# Inverse cube-root growth profile in the concentration entrance region

**Problem.** Dilute SiH₂Cl₂ in H₂ flows through a flat channel over a wafer whose front edge coincides with the leading edge of the absorbing surface. The flow is already parabolic there, and every SiH₂Cl₂ molecule that reaches the surface is consumed. Derive the flux $J(x)$ and the growth rate $G(x)$ at distance $x$ from the edge, while the depleted layer is thin compared with the channel height. Evaluate $G$ at two points on the wafer.

## Solution

### 1. Premises and conventions

The coordinate $x$ runs downstream from the leading edge, and $y$ runs from the growing surface at $y=0$ to the inert upper wall at $y=H$. The number density of SiH₂Cl₂ is $C(x,y)$. The flux $J$ counts molecules per area and time and is positive towards the surface.

1. The state is steady and two-dimensional. Temperature, gas density and the diffusivity $D$ are uniform; thermal diffusion and gas-phase reactions are left out.
2. SiH₂Cl₂ is dilute, so its consumption does not alter the flow.
3. The flow is laminar and fully developed, with mean velocity $U$.
4. The gas arrives with uniform density: $C(0,y)=C_0$ for $y>0$.
5. The surface absorbs perfectly: $C(x,0)=0$ for $x>0$.
6. Each absorbed molecule adds one Si atom to a film of atomic density $N_{\rm f}$, and no Si is removed. Hence $G=J/N_{\rm f}$.
7. The depleted layer has a thickness scale $\delta(x)$ with $\delta\ll H$ and $\delta\ll x$. Step 5 shows where these two conditions enter.

### 2. Velocity near the surface

A parabola that vanishes at both walls has the form $u=A\,y(H-y)$. Its mean is

$$\frac1H\int_0^H A\,y(H-y)\,dy=\frac{AH^2}{6}=U ,$$

so $A=6U/H^2$ and

$$u(y)=\frac{6U}{H}\,y\left(1-\frac yH\right).$$

Within the thin layer $y/H\ll1$, and the velocity reduces to its tangent at the surface,

$$u\simeq\gamma y,\qquad \gamma=\frac{6U}{H}.$$

### 3. Reduced transport equation

Conservation of SiH₂Cl₂ gives

$$u\,\frac{\partial C}{\partial x}=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}\right).$$

With the tangent velocity, and with axial diffusion dropped because $\delta\ll x$, this becomes

$$\gamma y\,\frac{\partial C}{\partial x}=D\,\frac{\partial^2C}{\partial y^2}.$$

Since the layer does not reach the upper wall, the condition there is replaced by $C\to C_0$ as $y/\delta\to\infty$.

### 4. Similarity solution

Try $C=C_0f(\eta)$ with $\eta=y/\delta(x)$. The chain rule gives

$$\frac{\partial C}{\partial x}=-C_0\,\frac{\eta\,\delta'}{\delta}\,f',\qquad
\frac{\partial^2C}{\partial y^2}=\frac{C_0}{\delta^2}\,f''.$$

Inserting these and using $y=\eta\delta$,

$$f''+\frac{\gamma\,\delta^2\delta'}{D}\,\eta^2f'=0 .$$

This is an ordinary differential equation in $\eta$ if the coefficient $\gamma\delta^2\delta'/D$ is constant. Its value merely fixes the scale of $\delta$; choose 3. Then

$$\frac{d(\delta^3)}{dx}=3\delta^2\delta'=\frac{9D}{\gamma}.$$

The layer starts at the leading edge, so $\delta(0)=0$ and

$$\delta(x)=\left(\frac{9Dx}{\gamma}\right)^{1/3}.$$

The remaining equation, $f''=-3\eta^2f'$, integrates to $f'=B\,e^{-\eta^3}$. With $f(0)=0$,

$$f(\eta)=B\int_0^\eta e^{-s^3}\,ds .$$

The condition $f(\infty)=1$ fixes $B$. Substituting $t=s^3$,

$$\int_0^\infty e^{-s^3}ds=\frac13\int_0^\infty t^{-2/3}e^{-t}\,dt=\frac13\,\Gamma\!\left(\tfrac13\right)=\Gamma\!\left(\tfrac43\right),$$

so $B=1/\Gamma(4/3)$ and

$$\frac{C}{C_0}=\frac{1}{\Gamma(4/3)}\int_0^{y/\delta(x)}e^{-s^3}\,ds .$$

The inlet condition is also met: at fixed $y>0$, $x\to0$ means $\eta\to\infty$ and $C\to C_0$.

**Uniqueness.** Let the inlet condition hold in the sense that $\int_0^\infty y\,(C-C_0)^2\,dy\to0$ as $x\to0$. The similarity solution meets this, since its integral is proportional to $\delta^2$. Let $w$ be the difference of two such solutions, so that $\int_0^\infty y\,w^2\,dy\to0$ as $x\to0$, with $w$ decaying fast enough at large $y$ for the following integrals to exist and the boundary term there to vanish. Multiplying the reduced equation for $w$ by $w$ and integrating by parts gives

$$\frac{d}{dx}\int_0^\infty\frac{\gamma y\,w^2}{2}\,dy=-D\int_0^\infty\left(\frac{\partial w}{\partial y}\right)^2dy\le0 .$$

The integral on the left is non-negative, does not increase with $x$ and tends to zero as $x\to0$, so it is zero for all $x>0$. Hence $w=0$.

### 5. Where the two thin-layer conditions enter

Insert the similarity form into the full equation of step 3, with the complete parabola. Since $\delta\propto x^{1/3}$, $\partial\eta/\partial x=-\eta/(3x)$, and therefore

$$\frac{\partial^2C}{\partial x^2}=\frac{C_0}{9x^2}\left(\eta^2f''+4\eta f'\right).$$

Multiplication of the full equation by $\delta^2/(DC_0)$ gives

$$f''+3\eta^2\left(1-\frac{\delta}{H}\,\eta\right)f'+\frac{\delta^2}{x^2}\,\frac{\eta^2f''+4\eta f'}{9}=0 .$$

The omitted terms carry the factors $\delta/H$ and $(\delta/x)^2$. With $\gamma=6U/H$, the conditions $\delta\ll x$ and $\delta\ll H$ read

$$\left(\frac{3DH}{2U}\right)^{1/2}\ll x\ll\frac{2UH^2}{3D}.$$

### 6. Flux and growth rate

Fick's law at the surface, with $f'(0)=1/\Gamma(4/3)$, gives

$$J(x)=D\left.\frac{\partial C}{\partial y}\right|_{y=0}=\frac{DC_0}{\Gamma(4/3)\,\delta(x)} .$$

From $\gamma=6U/H$,

$$\frac1\delta=\left(\frac{6U}{9DHx}\right)^{1/3}=\left(\frac{2U}{3DHx}\right)^{1/3}.$$

Therefore

$$\boxed{J(x)=\frac{DC_0}{\Gamma(4/3)}\left(\frac{2U}{3DHx}\right)^{1/3},\qquad G(x)=\frac{J(x)}{N_{\rm f}}\propto x^{-1/3}}$$

Here $U$ is the **mean** velocity of the parabola.

### 7. Check by mass balance

The molecules absorbed between 0 and $x$, per unit width and time, number

$$\int_0^xJ(x')\,dx'=\frac32\,xJ(x)=\frac{3DC_0x}{2\,\Gamma(4/3)\,\delta}.$$

They must equal the deficit in the stream at $x$. Integration by parts gives

$$\int_0^\infty\gamma y\,(C_0-C)\,dy=\gamma\delta^2C_0\int_0^\infty\eta(1-f)\,d\eta
=\frac{\gamma\delta^2C_0}{2}\int_0^\infty\eta^2f'\,d\eta=\frac{\gamma\delta^2C_0}{6\,\Gamma(4/3)} .$$

Because $\gamma\delta^3=9Dx$, the two expressions agree. The factor $3/2$ also shows that the flux, although it diverges at the edge in this model, has a finite integral.

### 8. Numerical illustration

Take SiH₂Cl₂ in H₂ at 1000 °C, total pressure 10⁵ Pa and SiH₂Cl₂ mole fraction 0.1 %. The channel height is 4 cm, and the mean velocity of the hot gas is 200 cm/s. The model uses an assumed diffusivity $D=$ 5 cm²/s and an assumed film density $N_{\rm f}=$ 5 × 10²² cm⁻³. The growth rates are therefore those of the model.

**Inlet density.** The ideal-gas law, with mole fraction $\chi$ and pressure $p$, gives

$$C_0=\frac{\chi p}{k_{\rm B}T},$$

which is 5.69 × 10¹⁵ cm⁻³ at $T=$ 1273.15 K.

**Range of $x$.** The lower length in step 5 is 0.387 cm and the upper one is 427 cm. Both chosen points lie between them.

| Quantity | First point | Second point |
|---|---|---|
| $x$ (cm) | 3 | 6 |
| $\delta$ (cm) | 0.766 | 0.965 |
| $\delta/H$ | 0.192 | 0.241 |
| $(\delta/x)^2$ | 0.0652 | 0.0259 |
| $J$ (cm⁻² s⁻¹) | 4.16 × 10¹⁶ | 3.30 × 10¹⁶ |
| $G$ (nm/s) | 8.31 | 6.60 |

At both points $\delta/H$ is below one quarter and $(\delta/x)^2$ is below one tenth. Doubling the distance from the edge multiplies the growth rate by $2^{-1/3}=$ 0.794.

By step 7, the share of the incoming SiH₂Cl₂ consumed up to the second point is $3xJ/(2UHC_0)$, or 6.52 %.

**Answer.** In the model, the growth rate falls from 8.31 nm/s at 3 cm to 6.60 nm/s at 6 cm from the leading edge.

The growth rate falls most steeply near the leading edge and levels off downstream. The curves show $G(x)$ for mean velocities of 200, 400 and 800 cm/s, with $H=$ 4 cm, $D=$ 5 cm²/s, and $C_0$ and $N_{\rm f}$ as in step 8; the markers are the two points of the table. Each doubling of $U$ raises the growth rate by the same factor $2^{1/3}=$ 1.26 at every $x$.

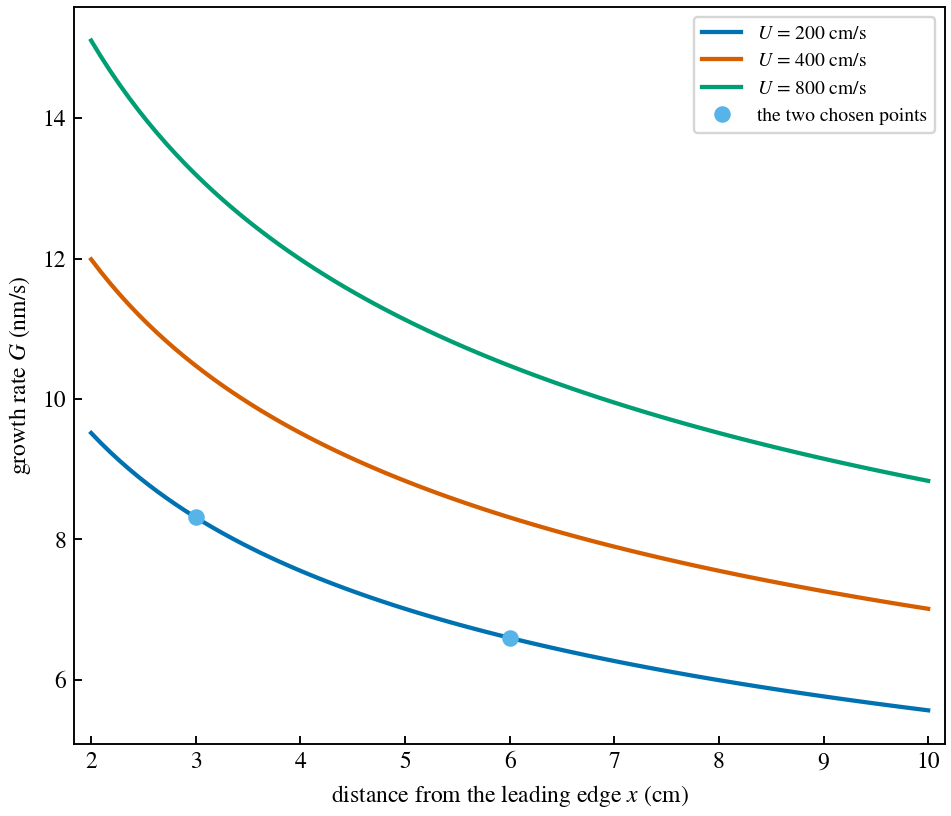

